## Appendix: Minimum equivalent thickness with a mandatory interlayer

**Conventions.** A gate stack consists of an interlayer I of thickness $t_I$ on the semiconductor and a layer H of thickness $t_H$ between the interlayer and the gate. Their relative permittivities are $k_I$ and $k_H$. The equivalent oxide thickness $t_{\rm eq}$ is the thickness of a single layer with the reference relative permittivity $k_R=$ 3.9 that has the same capacitance per area as the two layers. The capacitances of the semiconductor and of the gate electrode are left out of $t_{\rm eq}$. The coordinate $x$ runs from the semiconductor surface, $x=0$, to the gate, $x=t_I+t_H$. Current densities are magnitudes, and $\ln$ is the natural logarithm.

### Problem 1. Equivalent thickness of the stack

The gate carries the charge $\sigma$ per area. A sheet of fixed dipoles at the I/H interface adds a voltage $V_d$ that doesn't depend on $\sigma$. There is no other charge in the layers or at their interface. Find $t_{\rm eq}$.

**Solution.** By Gauss's law the displacement has the same magnitude $\sigma$ in both layers. The field magnitudes are therefore $\sigma/(\varepsilon_0k_I)$ and $\sigma/(\varepsilon_0k_H)$. Integration of the field across the layers gives the voltage over the stack,

$$V=\frac{\sigma}{\varepsilon_0}\left(\frac{t_I}{k_I}+\frac{t_H}{k_H}\right)+V_d .$$

The capacitance per area is the derivative $C=d\sigma/dV$. Since $V_d$ is constant, it drops out:

$$C=\frac{\varepsilon_0}{t_I/k_I+t_H/k_H}.$$

The reference layer has $C=\varepsilon_0k_R/t_{\rm eq}$. Equating the two capacitances yields

$$t_{\rm eq}=k_R\left(\frac{t_I}{k_I}+\frac{t_H}{k_H}\right).$$

The dipole sheet shifts the voltage at which a given charge is reached, and it leaves $t_{\rm eq}$ unchanged at given thicknesses.

### Problem 2. From a leakage limit to a required attenuation

An electron moves along $x$ with an energy that lies below the conduction-band edge of layer I by $\phi_I>0$ and below that of layer H by $\phi_H>0$. The band edges are uniform within each layer, and the effective masses are $m_I$ and $m_H$. The leakage has the WKB form

$$J=J_0\exp\left(-2\int_0^{t_I+t_H}q(x)\,dx\right),$$

where $q(x)$ is the local decay constant of the wave function and $J_0$ doesn't depend on the thicknesses. Turn the requirement $J\le J_{\max}$, with $J_{\max}<J_0$, into a condition on $t_I$ and $t_H$.

**Solution.** In a layer with barrier $\phi$ and mass $m$ the Schrödinger equation, with the energy measured from the electron's own level, is

$$\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}=\phi\,\psi .$$

The trial function $\psi=e^{-qx}$ turns this into $\hbar^2q^2/(2m)=\phi$. The decay constants are therefore

$$q_I=\frac{\sqrt{2m_I\phi_I}}{\hbar},\qquad q_H=\frac{\sqrt{2m_H\phi_H}}{\hbar}.$$

They are constant within each layer, so the integral is a sum of two products:

$$J=J_0\,e^{-2(q_It_I+q_Ht_H)} .$$

Taking the logarithm of $J\le J_{\max}$ and dividing by $-2$ reverses the inequality and gives

$$q_It_I+q_Ht_H\ge L,\qquad L=\frac12\ln\frac{J_0}{J_{\max}} .$$

The factor $\tfrac12$ in $L$ arises because $q$ describes the decay of the amplitude, while the current follows the square of the amplitude. The assumption $J_{\max}<J_0$ makes $L$ positive.

### Problem 3. The thinnest stack on a given interlayer

The interlayer thickness $t_I$ is fixed, and $t_H\ge0$ is free.

(a) Find the smallest $t_{\rm eq}$ that satisfies the leakage condition of Problem 2.

(b) The leakage limit is relaxed from $J_{\max}$ to $rJ_{\max}$ with $r>1$. Find the change of the minimum, provided that $L-\tfrac12\ln r\ge q_It_I$.

**Solution.** (a) At fixed $t_I$ the equivalent thickness of Problem 1 grows with $t_H$ at the rate $k_R/k_H>0$. The minimum therefore lies at the smallest permitted $t_H$. The two conditions $t_H\ge0$ and $t_H\ge(L-q_It_I)/q_H$ give

$$t_H=\max\left(0,\frac{L-q_It_I}{q_H}\right).$$

For $L>q_It_I$ the interlayer alone doesn't supply the required attenuation, and layer H supplies the rest. Insertion into $t_{\rm eq}$ yields the minimum

$$t_{\min}(t_I)=k_R\left[\frac{t_I}{k_I}+\frac{L-q_It_I}{k_Hq_H}\right],\qquad L>q_It_I .$$

For $L\le q_It_I$ the interlayer suffices, $t_H=0$, and $t_{\min}=k_Rt_I/k_I$. The two expressions agree at $t_I=L/q_I$, so $t_{\min}$ is a continuous function of $t_I$.

Layer H enters the minimum through the product $k_Hq_H$. Two materials with the same product need different physical thicknesses if their $q_H$ differ, yet they reach the same $t_{\min}$ at given $L$ and $t_I$.

(b) The relaxed limit replaces $L$ by $L-\tfrac12\ln r$. By the stated condition the first branch still holds, with equality covered by continuity. The change is

$$\Delta t_{\min}=-\frac{k_R\ln r}{2k_Hq_H}.$$

It doesn't contain $t_I$.

### Problem 4. When thinning the interlayer helps

The interlayer may be thinned down to a mandatory thickness $t_0$ with $0\le t_0<L/q_I$. Layer H is readjusted each time to the minimum of Problem 3.

(a) For $t_I\le L/q_I$, decide when a thinner interlayer lowers $t_{\min}$.

(b) Find the best $t_I\ge t_0$.

**Solution.** (a) Let $t_a<t_b\le L/q_I$ be two interlayer thicknesses. The first branch of $t_{\min}$ is linear in $t_I$, and the term with $L$ cancels in the difference:

$$t_{\min}(t_b)-t_{\min}(t_a)=k_R\left(\frac1{k_I}-\frac{q_I}{k_Hq_H}\right)(t_b-t_a)
=k_R\,\frac{k_Hq_H-k_Iq_I}{k_Ik_Hq_H}\,(t_b-t_a).$$

All factors other than $k_Hq_H-k_Iq_I$ are positive. Thinning from $t_b$ to $t_a$ therefore lowers $t_{\min}$ if and only if

$$k_Hq_H>k_Iq_I .$$

The two terms in the first bracket show the exchange behind this condition. Removing a thickness $d$ of interlayer saves $k_Rd/k_I$. It also removes the attenuation $q_Id$, which layer H restores with the extra thickness $q_Id/q_H$ at the cost $k_Rq_Id/(k_Hq_H)$.

With the decay constants of Problem 2 the condition reads $k_H\sqrt{m_H\phi_H}>k_I\sqrt{m_I\phi_I}$. A larger permittivity, $k_H>k_I$, is thus not sufficient by itself: a small enough product $m_H\phi_H$ reverses the inequality.

(b) For $t_I>L/q_I$ the second branch has the slope $k_R/k_I>0$, so thinning lowers $t_{\min}$ there for every $k_Hq_H$. Below $L/q_I$ part (a) decides, and three cases follow.

- If $k_Hq_H>k_Iq_I$, $t_{\min}$ rises throughout, and the best choice is $t_I=t_0$.
- If $k_Hq_H<k_Iq_I$, $t_{\min}$ falls up to $t_I=L/q_I$ and rises beyond it. The best choice is $t_I=L/q_I$ with $t_H=0$.
- If $k_Hq_H=k_Iq_I$, every $t_I$ from $t_0$ to $L/q_I$ gives the same minimum.

The mandatory thickness thus raises the attainable minimum in the first case and leaves it unchanged in the other two.

### Problem 5. What a target thickness demands

A target $t_{\rm eq}\le T$ is set, with $L>q_It_I$.

(a) Find the product $k_Hq_H$ that layer H needs on a given interlayer.

(b) For a given layer H with $k_Hq_H>k_Iq_I$, find the thickest interlayer that still permits the target. Take $k_RL/(k_Hq_H)\le T\le k_RL/(k_Iq_I)$.

**Solution.** (a) The target can be met if $t_{\min}\le T$, that is, if

$$\frac{L-q_It_I}{k_Hq_H}\le\frac{T}{k_R}-\frac{t_I}{k_I}.$$

The left side is positive. For $T\le k_Rt_I/k_I$ the right side is zero or negative, and no finite $k_Hq_H$ meets the target. The interlayer therefore sets the limit $k_Rt_I/k_I$, which $t_{\min}$ approaches from above as $k_Hq_H\to\infty$. For $T>k_Rt_I/k_I$ the inequality can be solved for the product:

$$k_Hq_H\ge P,\qquad P=\frac{L-q_It_I}{T/k_R-t_I/k_I}.$$

(b) By Problem 4, $t_{\min}$ increases with $t_I$. It starts at $k_RL/(k_Hq_H)$ for $t_I=0$ and reaches $k_RL/(k_Iq_I)$ at $t_I=L/q_I$. The stated range of $T$ lies between these values, so $t_{\min}(t_I)=T$ has one solution on the first branch:

$$t_X=\frac{T/k_R-L/(k_Hq_H)}{1/k_I-q_I/(k_Hq_H)} .$$

The target can be met for $t_I\le t_X$ and is missed for every thicker interlayer.

### Problem 6. A dipole step in the barrier

The dipole sheet of Problem 1 lowers the band edge of layer H by an energy $\delta$ relative to that of the interlayer, with $0<\delta<\phi_H$. The band edges stay uniform within each layer, and $q_I$, $J_0$ and the permittivities keep their values. Find the change of $t_{\min}$ at fixed $t_I<L/q_I$, and the step at which thinning the interlayer ceases to help.

**Solution.** The barrier in layer H becomes $\phi_H-\delta$. Since $q_H$ is proportional to the root of the barrier,

$$q_H'=q_H\sqrt{1-\delta/\phi_H}.$$

The sheet has no thickness and adds nothing to the WKB integral. Replacing $q_H$ by $q_H'$ in $t_{\min}$ and subtracting the old value gives

$$\Delta t_\delta=\frac{k_R(L-q_It_I)}{k_Hq_H}\left[\frac1{\sqrt{1-\delta/\phi_H}}-1\right]>0 .$$

The dipole doesn't alter the capacitance at given thicknesses. It raises the minimum because the lower barrier calls for a thicker layer H.

Thinning helps as long as $k_Hq_H'>k_Iq_I$. Squaring this inequality between positive quantities and solving for $\delta$ gives

$$\delta<\delta_c,\qquad \delta_c=\phi_H\left[1-\left(\frac{k_Iq_I}{k_Hq_H}\right)^2\right].$$

The threshold $\delta_c$ is positive if thinning helps without the dipole.

### Problem 7. A model stack of HfO₂ on SiO₂ for high-performance logic

The mandatory interlayer is $t_I=$ 0.5 nm thick, the leakage limit is $J_{\max}=$ 100 A/cm², and the target is $T=$ 0.8 nm. The stack is a model of the HfO₂-on-SiO₂ kind. Its prefactor is assumed to be $J_0=$ 10¹⁰ A/cm², and its layer parameters are the assumed values below, where $m_e$ is the free-electron mass.

| Assumed parameter | Interlayer I | Layer H |
|---|---|---|
| relative permittivity | 3.9 | 20 |
| effective mass / $m_e$ | 0.5 | 0.2 |
| barrier (eV) | 3.0 | 1.5 |

(a) Find the minimum equivalent thickness and decide whether thinning the interlayer would help.

(b) Decide whether the target can be met, and state what would meet it.

(c) Find the effect of a tenfold leakage limit, and that of an assumed dipole step $\delta=$ 0.3 eV that lowers the barrier in layer H.

**Solution.** (a) Problem 2 gives the decay constants $q_I=$ 6.27 nm⁻¹ and $q_H=$ 2.81 nm⁻¹ and the required attenuation $L=$ 9.21. The interlayer supplies $q_It_I=$ 3.14, which is less than $L$, so the first branch of Problem 3 applies. Layer H must have the thickness

$$t_H=\frac{L-q_It_I}{q_H},$$

which is 2.16 nm. The interlayer contributes 0.500 nm to the equivalent thickness and layer H contributes 0.422 nm. Their sum is the minimum, $t_{\min}=$ **0.922 nm**.

The products are $k_Hq_H=$ 56.1 nm⁻¹ and $k_Iq_I=$ 24.5 nm⁻¹. The first is larger, so thinning the interlayer would help in this model, and the mandatory thickness is the best permitted one. Each nanometre removed would lower $t_{\min}$ by 0.564 nm, as long as the removed thickness doesn't exceed $t_I$. The table compares the mandatory interlayer with three other cases at the same leakage.

| Stack | $t_I$ (nm) | $t_H$ (nm) | $t_{\rm eq}$ (nm) |
|---|---|---|---|
| mandatory interlayer | 0.5 | 2.16 | 0.922 |
| half the interlayer | 0.250 | 2.72 | 0.781 |
| no interlayer | 0 | 3.28 | 0.640 |
| interlayer material alone | 1.47 | 0 | 1.47 |

The mandatory interlayer thus costs 0.282 nm against the stack without one. This is less than its own contribution to $t_{\rm eq}$, because its attenuation replaces part of layer H.

The two curves of $t_{\min}$ against $t_I$ meet at $t_I=L/q_I=$ 1.47 nm, where layer H vanishes, and coincide beyond it. Below this thickness the curve of the model layer with $k_H=$ 20 rises with $t_I$, whereas the one for $k_H=$ 6 falls, so thinning the interlayer lowers the minimum only for the model layer. The leakage limit of 100 A/cm² and all other parameters are the same for both curves.

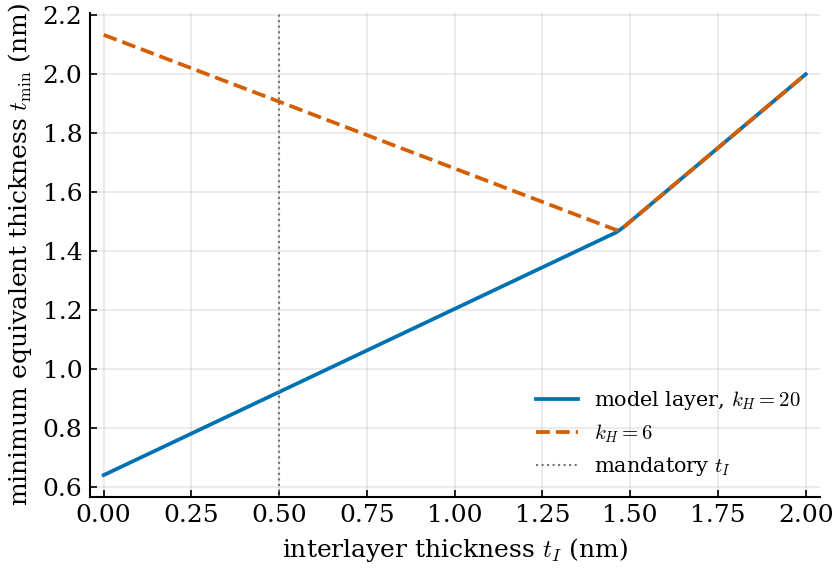

(b) The minimum exceeds the target of 0.8 nm, so this stack misses it. On the mandatory interlayer, Problem 5 requires $k_Hq_H\ge$ 78.9 nm⁻¹, which is more than the model layer offers. With the model layer unchanged, the interlayer would have to be no thicker than $t_X=$ 0.284 nm, which is below the mandatory thickness. Even an unlimited product $k_Hq_H$ would leave $t_{\min}$ above the interlayer's contribution of 0.500 nm.

(c) A tenfold leakage limit, $r=10$, still leaves the required attenuation above $q_It_I$. By Problem 3 it lowers the minimum by 0.0800 nm, to 0.842 nm, which still exceeds the target. With the original limit, the dipole step raises the minimum by 0.0498 nm, to 0.972 nm. The step lies below the threshold $\delta_c=$ 1.21 eV, so thinning the interlayer would still help with the dipole present.